STITCHING MISMATCH FROM GAIN, ROTATION AND CUBIC DISTORTION

PROBLEM

A model Gaussian-beam writer exposes square fields of side F = 500 µm at beam energy T = 100 keV. The stage steps by exactly F between fields, along the field axes. Every field has the same deflection errors:

• Gain: the beam energy has dropped by an assumed ε = 5 eV since calibration, at fixed coil current.
• Rotation: assumed q = 2 × 10⁻⁵ rad, counterclockwise.
• Cubic distortion: assumed k = 160 m⁻², displacing a point at r by k r² r.

The deflector is a short air-core magnetic coil pair below the last lens, followed by a field-free drift. Deflection angles are small.

Find
(a) the gain error g;
(b) the normal and tangential mismatch along a boundary between left and right neighbours;
(c) the coil-current change that minimises the largest normal mismatch, and what then remains.

Conventions: r = (x, y) is measured from the field centre. Mismatch Δ is the written position from the left field minus that from the right field, for the same design point. Δx > 0 is an overlap, Δx < 0 a gap. Work to first order in g, q and kF², dropping their products and squares.

SOLUTION

(a) Gain error

A coil field B of length ℓ turns the beam by θ = eBℓ/p. After a drift D the deflection is s = Dθ. Since B ∝ I, the coil current,

s ∝ I/p, so δs/s = δI/I − δp/p.

The relativistic momentum obeys pc = √[T(T + 2mc²)]. Taking the logarithmic derivative,

δp/p = [(T + mc²)/(T + 2mc²)] δT/T.

With δI = 0 and δT = −ε,

g = [(T + mc²)/(T + 2mc²)] ε/T.

The bracket is 0.545, and ε/T = 5.00 × 10⁻⁵. Hence g = 2.72 × 10⁻⁵. The sign is positive: a slower beam is deflected further.

(b) Boundary mismatch

To first order, the displacement of a written point is

dx = gx − qy + k(x² + y²)x
dy = gy + qx + k(x² + y²)y.

A design point on the common boundary has coordinates (F/2, y) in the left field and (−F/2, y) in the right field. The value of r² is the same in both: F²/4 + y². Subtract the two displacements:

• Gain: g(F/2) − g(−F/2) = gF, normal.
• Rotation: the −qy terms cancel in dx; in dy, q(F/2) − q(−F/2) = qF, tangential.
• Cubic: the y components cancel; the x components give kF(F²/4 + y²), normal.

Therefore

Δx(y) = gF + kF(F²/4 + y²)
Δy = qF.

Gain and rotation give uniform mismatches. The cubic part grows from kF³/4 at the middle of the edge (y = 0) to kF³/2 at the corners (y = ±F/2).

Numbers:
gF = 2.72 × 10⁻⁵ × 500 µm = 13.6 nm
qF = 2 × 10⁻⁵ × 500 µm = 10 nm
kF³/4 = 5 nm
kF³/2 = 10 nm

The normal overlap is thus 18.6 nm at mid-edge and 23.6 nm at the corners. Combined with the tangential part, the corner mismatch has length

√(Δx² + Δy²) = 25.6 nm.

(c) Best gain trim

Let the trimmed gain error be g′. For k > 0, Δx rises with y², so its extremes lie at mid-edge and corner:

Δx(0) = g′F + kF³/4
Δx(±F/2) = g′F + kF³/2.

Their difference, kF³/4, does not depend on g′. The larger of the two magnitudes therefore cannot be less than half of it, kF³/8. This bound is reached when the extremes are equal and opposite:

2g′F + 3kF³/4 = 0, so g′ = −3kF²/8 = −1.50 × 10⁻⁵.

At fixed beam energy, s ∝ I, so the required relative current change is

δI/I = g′ − g = −4.22 × 10⁻⁵,

applied equally to the x and y coils. The negative sign means less current.

The remaining normal mismatch is

Δx(y) = kF(y² − F²/8).

It is a gap of 2.50 nm at mid-edge and an overlap of the same size at the corners. It vanishes at y = ±F/√8 = ±177 µm.

Trimming the gain error from g to g′ changes the normal mismatch Δx(y) along the boundary as plotted, with F = 500 µm, k = 160 m⁻², T = 100 keV and ε = 5 eV held fixed. The whole curve moves down without changing shape, until its mid-edge and corner values lie equally far on either side of zero.

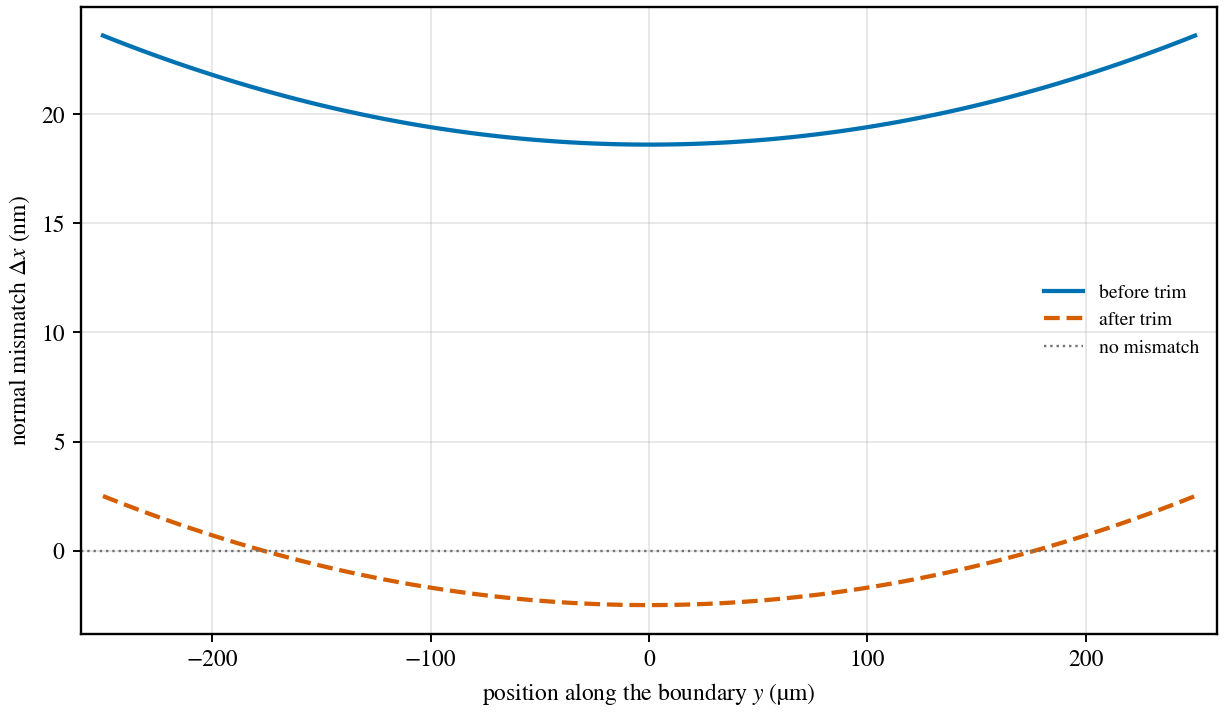

|y| (µm) | Δx before (nm) | Δx after (nm)
0 | 18.6 | −2.50
125 | 19.9 | −1.25
250 | 23.6 | 2.50

The tangential mismatch stays at qF = 10 nm, because gain does not enter Δy. It now exceeds the largest normal mismatch. A rotation correction of −q removes it and leaves Δx unchanged, since q does not enter Δx.

RESULT

g = 2.72 × 10⁻⁵; before trimming, Δx runs from 18.6 to 23.6 nm and Δy = 10 nm. A current change δI/I = −4.22 × 10⁻⁵ reduces the largest |Δx| to kF³/8 = 2.50 nm.